# Easy-cone state of a CoFeB/MgO free layer

## Problem

The free layer of a magnetic tunnel junction is a circular CoFeB disc on MgO, with a thickness near the value at which its first-order perpendicular anisotropy vanishes. It is treated as a model system with the following data.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| saturation magnetisation | $M_s$ | 1.2 × 10⁶ A/m | assumed |
| first-order interface anisotropy | $\kappa_1$ | 1.1 × 10⁻³ J/m² | assumed |
| second-order interface anisotropy | $\kappa_2$ | 8 × 10⁻⁵ J/m² | assumed |
| difference of demagnetising factors | $N=N_z-N_x$ | 0.9 | assumed |
| magnetoresistance ratio of the junction | $m$ | 1.2 | assumed |
| disc diameter | $D$ | 60 nm | given |
| temperature | $T$ | 300 K | given |

**Conventions and premises.** The angle $\theta$ is measured from the film normal $z$, with $0\le\theta\le\pi$. The magnetisation is uniform and has the fixed magnitude $M_s$. The interface energy per area is $\kappa_1\sin^2\theta+\kappa_2\sin^4\theta$. There is no anisotropy within the plane and no stray field from other layers. The parameters $M_s$, $\kappa_1$, $\kappa_2$ and $N$ do not depend on the thickness $t$ in the range considered, and their values apply at the stated temperature.

**(a)** Show that, up to a constant, the energy density is $E=K_1\sin^2\theta+K_2\sin^4\theta$, and express $K_1$ and $K_2$ through the data.

**(b)** Find the necessary and sufficient condition for a cone, $0<\sin^2\theta<1$, to be the ground state, and derive the cone angle.

**(c)** Find the thickness window of the cone. Determine the ground state for $t$ = 1.30 nm, 1.40 nm, 1.50 nm and 1.60 nm. For $t$ = 1.40 nm, find also the rate at which the cone angle changes with thickness.

**(d)** The layer stores a bit in the sign of $\cos\theta$. Calculate the thermal stability factor $\Delta$, the energy barrier between the two cones divided by $k_BT$, for $t$ = 1.40 nm and $t$ = 1.50 nm.

**(e)** Find the largest thickness in the cone window for which $\Delta$ is at least 40.

**(f)** A uniform external flux density $B$ is applied along $+z$. Find the smallest $B$ that aligns the ground state with the normal for $t$ = 1.40 nm.

**(g)** The reference layer is magnetised along $+z$, and the junction conductance is linear in $\cos\theta$. Its values are $G_P$ at $\theta=0$ and $G_{AP}$ at $\theta=\pi$, with $m=(G_P-G_{AP})/G_{AP}$. Find the relative resistance change between the two cone states for $t$ = 1.40 nm.

## Solution

### (a) Energy density

For a disc with demagnetising factors $N_z$ along the normal and $N_x$ in the plane, the magnetostatic energy density is

$$
E_d=\tfrac12\mu_0M_s^2\left(N_z\cos^2\theta+N_x\sin^2\theta\right).
$$

Inserting $\cos^2\theta=1-\sin^2\theta$ gives

$$
E_d=\tfrac12\mu_0M_s^2N_z-K_d\sin^2\theta,\qquad K_d=\tfrac12N\mu_0M_s^2 .
$$

The first term is independent of angle and is dropped. The interface energy per area becomes an energy per volume on division by $t$. The sum is $E=K_1\sin^2\theta+K_2\sin^4\theta$ with

$$
K_1=\frac{\kappa_1}{t}-K_d,\qquad K_2=\frac{\kappa_2}{t}.
$$

Thus $K_1$ contains the shape term, which favours the plane because $K_d>0$.

### (b) Condition and cone angle

Set $x=\sin^2\theta$. The task is to minimise

$$
f(x)=K_1x+K_2x^2,\qquad 0\le x\le1 .
$$

A cone is the ground state if the minimum lies at a single $x$ inside this interval.

**Case $K_2\le0$.** For $K_2<0$ the function is strictly concave, so each interior value exceeds the smaller of the two end values. For $K_2=0$ and $K_1\ne0$ it is linear with non-zero slope, so its minimum is at an end. For $K_1=K_2=0$ all angles have equal energy and no cone is selected. Hence a cone requires $K_2>0$.

**Case $K_2>0$.** Completing the square gives

$$
f(x)=K_2\left(x-x_0\right)^2-\frac{K_1^2}{4K_2},\qquad x_0=-\frac{K_1}{2K_2}.
$$

The minimum on the interval is at the allowed $x$ closest to $x_0$:

- If $x_0\le0$, which means $K_1\ge0$, the minimum is at $x=0$ and the magnetisation is perpendicular.
- If $0<x_0<1$, the minimum is at $x=x_0$ and the ground state is a cone.
- If $x_0\ge1$, which means $K_1\le-2K_2$, the minimum is at $x=1$ and the magnetisation lies in the plane.

The inequality $x_0>0$ is equivalent to $K_1<0$, and $x_0<1$ is equivalent to $K_2>-K_1/2$. Conversely, these two conditions together imply $K_2>0$, so the second case applies. Therefore

$$
\boxed{\ \text{cone ground state}\iff K_1<0\ \text{ and }\ K_2>-\frac{K_1}{2},\qquad \sin^2\theta_c=-\frac{K_1}{2K_2}\ }
$$

The two solutions $\theta_c$ and $\pi-\theta_c$, with $0<\theta_c<\pi/2$, have equal energy. The azimuth is free because $E$ does not depend on it.

The angular derivatives confirm the minimum:

$$
\frac{dE}{d\theta}=\sin2\theta\left(K_1+2K_2\sin^2\theta\right),\qquad
\left.\frac{d^2E}{d\theta^2}\right|_{\theta_c}=2K_2\sin^2 2\theta_c>0 .
$$

### (c) Thickness window and ground states

The condition $K_1<0$ gives $t>t_1$. The condition $K_1+2K_2>0$ gives $t<t_2$. The limits are

$$
t_1=\frac{\kappa_1}{K_d},\qquad t_2=\frac{\kappa_1+2\kappa_2}{K_d}.
$$

Substituting $K_1$ and $K_2$ into the cone formula yields

$$
\sin^2\theta_c=\frac{K_dt-\kappa_1}{2\kappa_2}=\frac{t-t_1}{t_2-t_1}.
$$

Across the window, $\sin^2\theta_c$ therefore rises linearly with thickness from 0 to 1.

The shape constant follows from the data, with 1 T·A/m = 1 J/m³:

$K_d$ = ½ × 0.9 × $\mu_0$ × (1.2 × 10⁶ A/m)² = 814.3 kJ/m³.

The window limits are

$t_1$ = (1.1 × 10⁻³ J/m²) / (8.143 × 10⁵ J/m³) = 1.351 nm,

$t_2$ = (1.1 × 10⁻³ J/m² + 2 × 8 × 10⁻⁵ J/m²) / (8.143 × 10⁵ J/m³) = 1.547 nm.

The window has the width $2\kappa_2/K_d$ = 0.196 nm.

For $t$ = 1.40 nm the constants are

$K_1$ = 785.7 kJ/m³ − 814.3 kJ/m³ = −28.6 kJ/m³,

$K_2$ = (8 × 10⁻⁵ J/m²) / (1.40 nm) = 57.1 kJ/m³.

The same calculation for each thickness gives the table.

| $t$ (nm) | $K_1$ (kJ/m³) | $K_2$ (kJ/m³) | $-K_1/(2K_2)$ | Ground state |
|---|---|---|---|---|
| 1.30 | 31.9 | 61.5 | −0.259 | perpendicular |
| 1.40 | −28.6 | 57.1 | 0.250 | cone, $\theta_c$ = 30.0° |
| 1.50 | −81.0 | 53.3 | 0.759 | cone, $\theta_c$ = 60.6° |
| 1.60 | −127 | 50 | 1.27 | in the plane |

In the first row the ratio is negative, and in the last row it exceeds 1. Neither value is a possible $\sin^2\theta$, and the minimum is at the corresponding end of the interval.

Differentiating $\sin^2\theta_c=(t-t_1)/(t_2-t_1)$ with respect to $t$ gives

$$
\sin2\theta_c\,\frac{d\theta_c}{dt}=\frac1{t_2-t_1}
\quad\Longrightarrow\quad
\frac{d\theta_c}{dt}=\frac1{(t_2-t_1)\sin2\theta_c},
$$

with the angle in radians. For $t$ = 1.40 nm this is 5.88 rad/nm, or 0.337 degrees per picometre of mean thickness.

### (d) Thermal stability factor

A continuous path from $\theta_c$ to $\pi-\theta_c$ must cross $\theta=\pi/2$, where $E=K_1+K_2$. The maximum energy on the path is therefore at least $K_1+K_2$.

A rotation at fixed azimuth attains this bound. On it, $x$ rises from $x_0$ to 1 and then returns to $x_0$, and $f(x)$ increases with $x$ for $x>x_0$. The barrier per volume is consequently

$$
E_b=K_1+K_2+\frac{K_1^2}{4K_2}=K_2\left(1+\frac{K_1}{2K_2}\right)^2=K_2\cos^4\theta_c .
$$

The disc has the area $A=\pi D^2/4$ and the volume $At$. Since $K_2t=\kappa_2$, the thermal stability factor is

$$
\Delta=\frac{AtE_b}{k_BT}=\frac{A\kappa_2}{k_BT}\cos^4\theta_c .
$$

The factors are

$A$ = π × (60 nm)² / 4 = 2827 nm²,

$A\kappa_2$ = 2.262 × 10⁻¹⁹ J,

$k_BT$ = 4.142 × 10⁻²¹ J,

$A\kappa_2/(k_BT)$ = 54.6.

For $t$ = 1.40 nm, $\cos^4\theta_c$ = 0.562 and

**$\Delta$ = 54.6 × 0.562 = 30.7.**

For $t$ = 1.50 nm, $\cos^4\theta_c$ = 0.0580 and

**$\Delta$ = 54.6 × 0.0580 = 3.17.**

The thicker layer has the larger tilt and the smaller barrier.

### (e) Thickness for the required stability

From part (c),

$$
\cos^2\theta_c=\frac{t_2-t}{t_2-t_1},
$$

so that

$$
\Delta(t)=\frac{A\kappa_2}{k_BT}\left(\frac{t_2-t}{t_2-t_1}\right)^2 .
$$

This function decreases with $t$ throughout the window. The largest permitted thickness is therefore the one at which $\Delta$ equals the required value $\Delta_0$:

$$
t_*=t_2-(t_2-t_1)\sqrt{\frac{\Delta_0k_BT}{A\kappa_2}} .
$$

This thickness lies inside the window because $\Delta_0$ = 40 is smaller than $A\kappa_2/(k_BT)$ = 54.6. The numbers give

$t_*$ = 1.547 nm − 0.1965 nm × √(40 / 54.61) = **1.379 nm**.

The corresponding cone angle is 22.3°.

The thickness $t$ is varied across the cone window in the plot of $\Delta(t)$, with $D$ = 60 nm, $T$ = 300 K and the material parameters of the problem held fixed. The curve falls throughout the window and crosses the required value $\Delta_0$ = 40 at $t_*$ = 1.379 nm. Thicker layers still have a cone ground state, but their stability factor is too small.

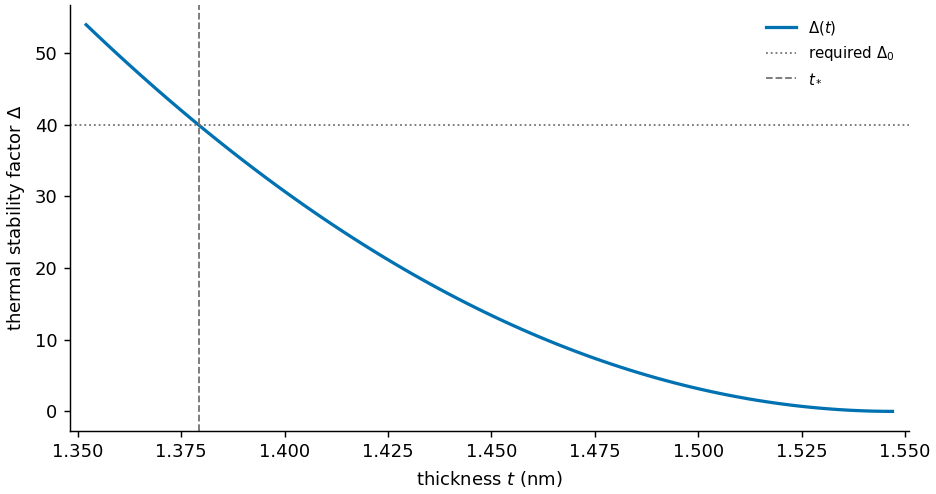

### (f) Flux density that closes the cone

The external flux density adds the Zeeman energy density $-M_sB\cos\theta$. With $u=\cos\theta$, the total is

$$
E(u)=K_1(1-u^2)+K_2(1-u^2)^2-M_sBu,\qquad -1\le u\le1 .
$$

Its derivative is

$$
\frac{dE}{du}=-2K_1u-4K_2u(1-u^2)-M_sB .
$$

**Below the threshold.** At $u=1$ the derivative equals $-2K_1-M_sB$. If $M_sB<-2K_1$, it is positive, so a small decrease of $u$ lowers the energy. The aligned state is then not the ground state.

**At and above the threshold.** Let $M_sB\ge-2K_1$. For $0\le u<1$, the conditions $K_1<0$ and $K_2>0$ give

$$
\frac{dE}{du}\le-2K_1u-M_sB<-2K_1-M_sB\le0 .
$$

The energy therefore falls as $u$ rises from 0 to 1. For $u<0$, the relation $E(u)=E(|u|)+2M_sB|u|$ shows that the mirrored state has lower energy. The ground state is $u=1$.

The smallest aligning flux density is thus

$$
B_s=-\frac{2K_1}{M_s}.
$$

For $t$ = 1.40 nm,

$B_s$ = 2 × (2.86 × 10⁴ J/m³) / (1.2 × 10⁶ A/m) = **0.0476 T**,

where 1 J/m³ divided by 1 A/m equals 1 T.

### (g) Resistance change between the cone states

The linear law with the two given end values is

$$
G(\theta)=\frac{G_P+G_{AP}}2+\frac{G_P-G_{AP}}2\cos\theta
=\frac{G_{AP}}2\left(2+m+m\cos\theta\right).
$$

Let $R_\uparrow=1/G(\theta_c)$ and $R_\downarrow=1/G(\pi-\theta_c)$. Since $\cos(\pi-\theta_c)=-\cos\theta_c$,

$$
\frac{R_\downarrow-R_\uparrow}{R_\uparrow}
=\frac{G(\theta_c)}{G(\pi-\theta_c)}-1
=\frac{2m\cos\theta_c}{2+m-m\cos\theta_c}.
$$

For $\theta_c=0$ this reduces to $m$. For $t$ = 1.40 nm, $\cos\theta_c$ = 0.866 and the relative change is

(2 × 1.2 × 0.866) / (2 + 1.2 − 1.2 × 0.866) = **0.962**.

The tilt of the cone thus reduces the relative resistance change from 1.2 to 0.962.